## Limits and scaling of the phosphorus kink concentration

### Model

Phosphorus in silicon is taken as a fully ionised donor of concentration $C$. Carriers obey Boltzmann statistics and local neutrality, so with electron density $n$, intrinsic density $n_i$ and $u=n/n_i\ge 1$,

$$C=n_i\,(u-1/u).$$

The neutral self-interstitials have supersaturation $s=C_I/C_I^*$, where the star denotes equilibrium. Local recombination imposes $C_IC_V=C_I^*C_V^*$, so the neutral vacancies have $C_V/C_V^*=1/s$.

The donor moves in two kinds of dilute pair, each in local mass-action equilibrium and each with a constant diffusivity. The pair with a neutral interstitial has charge number $z=+1$ and density proportional to $Cs$. The pair with a doubly negative vacancy has $z=-1$ and density proportional to $Cu^2/s$. The electrostatic potential in units of $k_BT/q$ is $\ln u$, so by the Einstein relation a pair of density $c$ carries a flux proportional to $-c\,\partial_x\ln(cu^z)$. The phosphorus flux is therefore

$$J=-D_I\,C\,\partial_x\ln(Cus)-D_V\,C\,\partial_x\ln(Cu/s),$$

with $D_I=D_1s$ and $D_V=D_2u^2/s$. The constants $D_1$ and $D_2$ are the two contributions in intrinsic material at $s=1$. Since $Cu=n_i(u^2-1)$, we have $C\,\partial_x\ln(Cu)=2\,\partial_xn$, and

$$J=-2D\,\partial_xn-C\,(D_I-D_V)\,\partial_x\ln s,\qquad D=D_1s+\frac{D_2u^2}{s}.\tag{1}$$

### Dimensional analysis

The five quantities $n$, $n_i$, $D_1$, $D_2$ and $s$ involve two independent dimensions and form three groups: $u$, $s$ and $r=D_1/D_2$. The kink concentration $n_k$, defined by $D_I=D_V$, must then be $n_i$ times a function of $s$ and $r$. Solving $D_1s=D_2u^2/s$ gives

$$\boxed{n_k=n_i\,s\sqrt{D_1/D_2}}\tag{2}$$

The shift is linear in $s$ because $D_I/D_V$ grows as $s^2$ and falls as $n^{-2}$. At $n_k$ the term in $\partial_x\ln s$ drops out of (1).

With $\kappa=n_k/n_i=s\sqrt r$ and $y=n/n_k=u/(s\sqrt r)$, the diffusivity and its vacancy share $f=D_V/D$ become

$$D=D_1s\,(1+y^2),\qquad f=\frac{y^2}{1+y^2}.\tag{3}$$

### Small and large regimes

Expanding (3) in $y^2$ or $y^{-2}$, and using $\partial\ln D/\partial\ln s=1-2f$ at fixed $n$, gives:

| | Tail, $y\ll1$ | Plateau, $y\gg1$ |
|---|---|---|
| Approached by | small $n$, large $s$ or large $r$ | large $n$, small $s$ or small $r$ |
| $D$ | $D_1s\,(1+y^2)$ | $(D_2u^2/s)(1+y^{-2})$ |
| $f$ | $y^2-y^4+\dots$ | $1-y^{-2}+\dots$ |
| $\partial\ln D/\partial\ln s$ | $1-2y^2+\dots$ | $-1+2y^{-2}+\dots$ |

The share $f$ rises from $1/10$ to $9/10$ between $n_k/3$ and $3n_k$, provided $\kappa\ge3$. Because $y\ge1/\kappa$, the tail limit requires $\kappa\gg1$.

The phosphorus concentration at the kink is

$$C_k=n_k\,(1-\kappa^{-2}).$$

For large $\kappa$ it approaches $n_k$. For $\kappa=1+\epsilon$ with small $\epsilon$, it vanishes as $C_k=n_i(2\epsilon-\epsilon^2+\dots)$. When $s<r^{-1/2}$ there is no crossing, and vacancy pairs dominate at every doping level.

Equation (3) can also be written $D=2\sqrt{D_1D_2}\,u\cosh(\ln y)$. At fixed $n$, the diffusivity is thus smallest for the supersaturation $s=u/\sqrt r$ that places the kink at that density. A second crossover follows from

$$D(s)-D(1)=D_1(s-1)\left(1-\frac{u^2}{rs}\right).$$

An interstitial excess, $s>1$, enhances diffusion below $n_e=n_k/\sqrt s$ and retards it above.

### Steady profile

Consider a layer with uniform $s$ and constant flux $J$. Its surface $x=0$ is held at $n_0=u_0n_i$, and a sink at $x=L$ sets $C=0$. Assume $n_i<n_k<n_0$. Equation (1) supplies the length $\ell=2D_1s\,n_k/J$ and integrates to

$$G(y)\equiv y+\frac{y^3}{3}=\xi,\qquad \xi=G(1/\kappa)+\frac{L-x}{\ell}.$$

The root is $y=2\sinh\left[\tfrac13\operatorname{arsinh}(3\xi/2)\right]$, with limits

$$y=\xi-\frac{\xi^3}{3}+\dots\quad(\xi\ll1),\qquad y=(3\xi)^{1/3}-(3\xi)^{-1/3}+\dots\quad(\xi\gg1).$$

A cube-root plateau passes into a linear tail around $\xi=4/3$. The slope $|\partial_xn|=(n_k/\ell)/(1+y^2)$ steepens monotonically with depth, so at constant $J$ and $s$ the profile $n(x)$ has no inflection. The slope of $n^2$, however, is proportional to $y/(1+y^2)$ and peaks at $y=1$: the kink lies at the inflection of $n^2(x)$.

With $y_0=n_0/n_k$, the region beyond the kink depth $x_k$ occupies the fraction

$$\frac{L-x_k}{L}=\frac{4/3-G(1/\kappa)}{G(y_0)-G(1/\kappa)}=\frac{4-3G(1/\kappa)}{y_0^3}\left(1-\frac{3}{y_0^2}+\dots\right),\tag{4}$$

where the expansion is for large $y_0$ at fixed $\kappa$. Integrating (1) across the whole layer gives

$$J=\frac{2D_1(n_0-n_i)}{L}\left(s+\frac{s_J^2}{s}\right),\qquad s_J^2=\frac{u_0^2+u_0+1}{3r}.$$

The flux falls as $1/s$ for $s\ll s_J$, is smallest at $s_J$, and grows as $s$ for $s\gg s_J$.

### Numbers at 1000 °C

Take $s$ = 3 and $n_0$ = 3 × 10²⁰ cm⁻³. For this temperature assume the model parameters $n_i$ = 10¹⁹ cm⁻³, $D_1$ = 10⁻¹⁴ cm²/s and $D_2$ = 2 × 10⁻¹⁵ cm²/s. The following values belong to this model.

| Quantity | Value |
|---|---|
| $\kappa$ | 6.71 |
| $n_k$ | 6.71 × 10¹⁹ cm⁻³ |
| $n_k$ at $s=1$ | 2.24 × 10¹⁹ cm⁻³ |
| $C_k$ | 6.56 × 10¹⁹ cm⁻³ |
| $n_e$ | 3.87 × 10¹⁹ cm⁻³ |
| $D$ at the kink | 6.00 × 10⁻¹⁴ cm²/s |
| $s_J$ | 7.88 |

At the surface $y_0$ = 4.47, and vacancy pairs carry 95.2 % of the flux. The tail occupies 3.47 % of the layer, against 3.37 % from the two-term expansion in (4). Relative to $s=1$, the supersaturation multiplies $D$ by 2.56 at the sink and by 0.348 at the surface. Since $1<s<s_J$, the retardation of the plateau prevails, and the steady flux is 0.376 times its value with equilibrium defects.

Each curve of $D$ against $n$ touches the line $2\sqrt{D_1D_2}\,n/n_i$ at its own kink, where it bends from the tail value $D_1s$ towards growth as $n^2$. The curves follow (3) for $s=1$, 3 and 9, with $n_i$, $D_1$ and $D_2$ fixed at the values above, and on the logarithmic axes each tripling of $s$ moves the kink by the same step along that line. The curve for $s$ = 3 crosses the one for $s=1$ at $n_e$ = 3.87 × 10¹⁹ cm⁻³, where enhancement gives way to retardation.

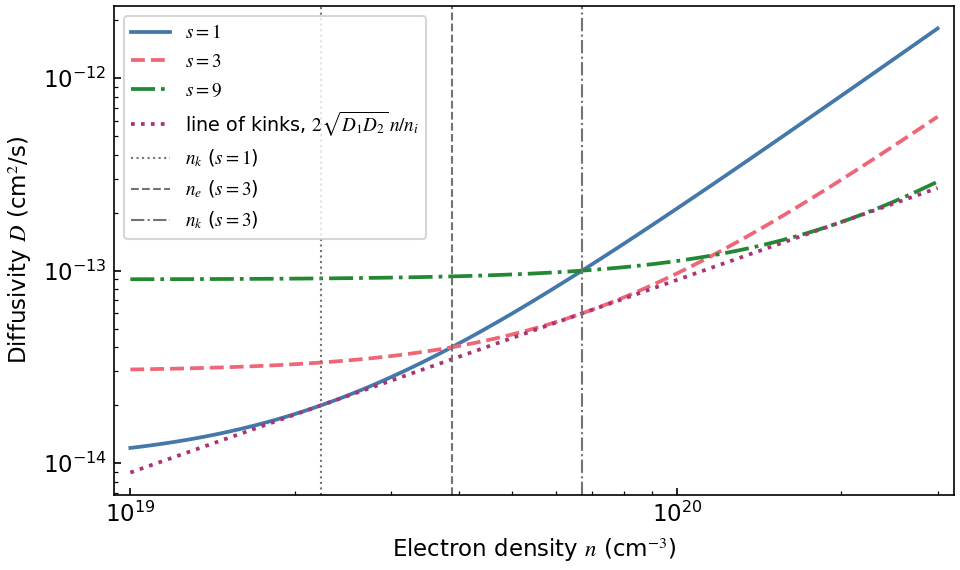

